Thermal donors in a cooling ingot: a wrong freeze-in estimate and its repair

The attempt in section 2 is wrong. It predicts the donor density of a cooled silicon ingot from the freeze-in of annihilation alone, and ignores the donors that form afresh while the crystal passes through 450 °C.

1. The model

Take a volume element at the seed end of a Czochralski ingot. Its temperature falls at the constant rate q = −dT/dt = 1.0 K/min from T₀ = 600 °C, through 550 °C, to Te = 300 K. Formulas use absolute temperature, and kB is Boltzmann's constant. All material parameters below are assumed, so the results are those of the model.

Thermal donors are treated as one immobile species of density N, with an assumed density N₀ = 10¹⁴ cm⁻³ at T₀. They are annihilated by a first-order reaction with the rate constant

k(T) = k₀ exp[−E/(kB T)],   (1)

where k₀ = 10¹² s⁻¹ and E = 2.5 eV are assumed.

They form from dissolved oxygen at a rate per unit volume that is taken to be a Gaussian window in temperature,

G(T) = Gm exp[−(T − Tm)²/(2w²)],   (2)

with assumed centre Tm = 450 °C, width w = 25 K and peak Gm = 3 × 10¹⁰ cm⁻³ s⁻¹. The oxygen supply is held constant, so G does not depend on N.

The crystal has an assumed acceptor density Na = 10¹⁵ cm⁻³. At Te all acceptors are taken as ionised, each donor gives up two electrons, intrinsic carriers are left out and the hole mobility is constant. The hole density is then p = Na − 2N, and the resistivity is proportional to 1/p.

2. The wrong attempt

The attempt argues that donors are destroyed while the crystal is hot, that the destruction freezes in, and that the count stays fixed from then on. It therefore writes

dN/dt = −k(T) N.   (3, wrong)

With dt = −dT/q, this integrates to N(Te) = N₀ exp[−Λ(T₀)], where

Λ(T) = (1/q) ∫ from Te to T of k(T′) dT′.   (4)

The factor exp[−Λ(T)] is the probability that a donor present at temperature T survives to the end of cooling.

To estimate Λ, define

L(T) = kB T² k(T)/(qE).   (5)

Differentiation gives dL/dT = (k/q)(1 + 2kB T/E). Over the interval from Te to T the last factor lies between 1 and its value at the upper end, so

[L(T) − L(Te)]/(1 + 2kB T/E) ≤ Λ(T) ≤ L(T) − L(Te).   (6)

Hence Λ ≈ L when 2kB T/E ≪ 1 and L(Te) ≪ L(T). Here 2kB T₀/E = 0.060, L(T₀) = 5.86 and L(Te) = 1.9 × 10⁻²⁸. The surviving fraction is

S ≈ exp[−kB T₀² k(T₀)/(qE)] = 0.00285.   (7)

Define the freeze-in temperature Tf by L(Tf) = 1, so that a donor present at Tf survives with a probability of about 1/e. This condition reads

k(Tf) = qE/(kB Tf²).   (8)

With x = E/(kB Tf) and A = k₀E/(kB q), it becomes x² exp(x) = A. Its solution is x = 2W(√A/2), where W is the principal branch of the Lambert function, defined by W(z) exp[W(z)] = z. The result is x = 34.9 and Tf = 558 °C.

The attempt ends with this wrong answer: the donor count is frozen below 558 °C, the cold crystal holds N₀S = 2.85 × 10¹¹ cm⁻³, and its resistivity is 0.057 % above the donor-free value.

3. The symptom

At Tm, equation (2) produces the entire predicted density in N₀S/Gm = 9.5 s. Yet the crystal spends 2w/q = 50 min between Tm + w and Tm − w, and the donor lifetime at Tm is 1/k = 4400 min.

This comparison can be made into a bound. Within that band the formation rate is at least Gm exp(−1/2). By (6), each donor born there survives with a probability of at least exp[−L(Tm + w)] = 0.983. Therefore

N(Te) ≥ (2w/q) Gm exp(−1/2) exp[−L(Tm + w)] = 5.37 × 10¹³ cm⁻³.   (9)

This lower bound is 190 times the attempt's answer. The answer contradicts the model from which it was meant to follow.

4. The faulty line

The fault is in (3), which has a loss term and no source. It follows the donors that were present at T₀ and treats them as the whole population.

Equations (4) to (8) stand as statements about annihilation. Condition (8) contains k and q but not G, so it cannot mark the end of formation. The centre of the formation window lies 108 K below Tf, where annihilation is too slow to remove most of what forms.

5. The mended derivation

Restore the source:

dN/dt = G(T) − k(T) N, or dN/dT = −G/q + (k/q) N.   (10)

Since dΛ/dT = k/q, multiplication by exp(−Λ) gives

d[N exp(−Λ)]/dT = −(G/q) exp(−Λ).

Integrate from Te to T₀ and use Λ(Te) = 0:

N(Te) = N₀ exp[−Λ(T₀)] + (1/q) ∫ from Te to T₀ of G(T) exp[−Λ(T)] dT.   (11)

The first term, Nold, counts the surviving initial donors. The second term, Nfresh, adds up the donors G dT/q born in each temperature step, each batch weighted by its own survival probability.

To evaluate (11) without the approximation Λ ≈ L, write (4) as the difference of two integrals that start at zero temperature. Substituting T′ = T/s in the first and T′ = Te/s in the second gives

Λ(T) = (k₀/q) [T E₂(E/(kB T)) − Te E₂(E/(kB Te))],   (12)

where E₂(z) = ∫ from 1 to ∞ of exp(−zs)/s² ds is the exponential integral of order 2.

The survival probability is at most 1, and the integration range covers part of the Gaussian (2). The full area of the Gaussian thus gives an upper bound:

Nfresh ≤ Nw = √(2π) Gm w/q.   (13)

Here Nw = 1.13 × 10¹⁴ cm⁻³. Numerical integration of (11) with (12) gives Nfresh = 1.12 × 10¹⁴ cm⁻³, which is 0.96 % below the bound. For a window that lies inside the cooling range and has Λ ≪ 1 across it, the working formula is therefore

N(Te) ≈ N₀ exp[−Λ(T₀)] + √(2π) Gm w/q.   (14)

Raising T₀ cannot reduce Nfresh, because it merely extends the range of a positive integrand. A crystal that starts with no donors at all still ends with Nfresh.

6. The size of the error

Equation (12) gives Λ(T₀) = 5.54, so Nold = 3.94 × 10¹¹ cm⁻³. The mended total is

N(Te) = 1.12 × 10¹⁴ cm⁻³,

against the wrong value of 2.85 × 10¹¹ cm⁻³. The attempt is too low by a factor of 390. Replacing Λ by L accounts for 1.1 × 10¹¹ cm⁻³ of the shortfall, and the missing source accounts for the rest. Fresh donors make up 99.6 % of the final population.

The hole density is p = 7.76 × 10¹⁴ cm⁻³. The resistivity is 29 % above the donor-free value, where the attempt predicted 0.057 %.

Repeating both calculations at half and at twice the cooling rate gives the following densities.

q (K/min) | Tf (°C) | wrong N (cm⁻³) | mended N (cm⁻³)
0.5 | 543 | 8.13 × 10⁸ | 2.21 × 10¹⁴
1.0 | 558 | 2.85 × 10¹¹ | 1.12 × 10¹⁴
2.0 | 574 | 5.34 × 10¹² | 6.24 × 10¹³

Across these three rates the attempt also has the trend reversed. It predicts fewer donors for slower cooling, whereas the mended density rises, because the time spent in the formation window grows as 1/q. Halving the cooling rate from 1.0 K/min multiplies the final donor density by 1.97.

The working formula (14) extends this comparison to faster cooling: the figure shows it against q, together with its fresh-donor term Nw and the attempt's N₀S, with all other parameters held fixed. At slow cooling, as in the example at 1.0 K/min, the total follows Nw ∝ 1/q while the attempt lies orders of magnitude lower. As q rises the total passes through a minimum, and the attempt approaches it only at fast cooling, where most initial donors survive and few new ones have time to form.

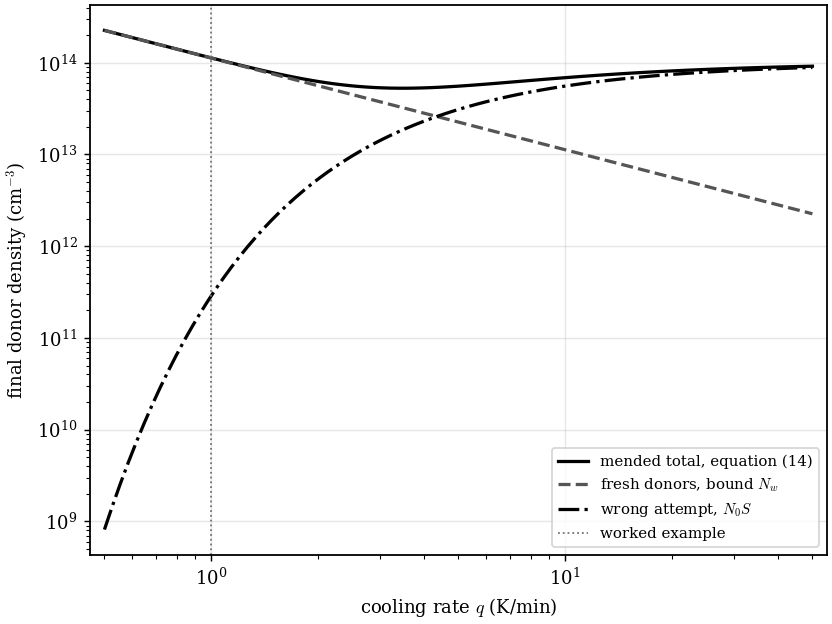

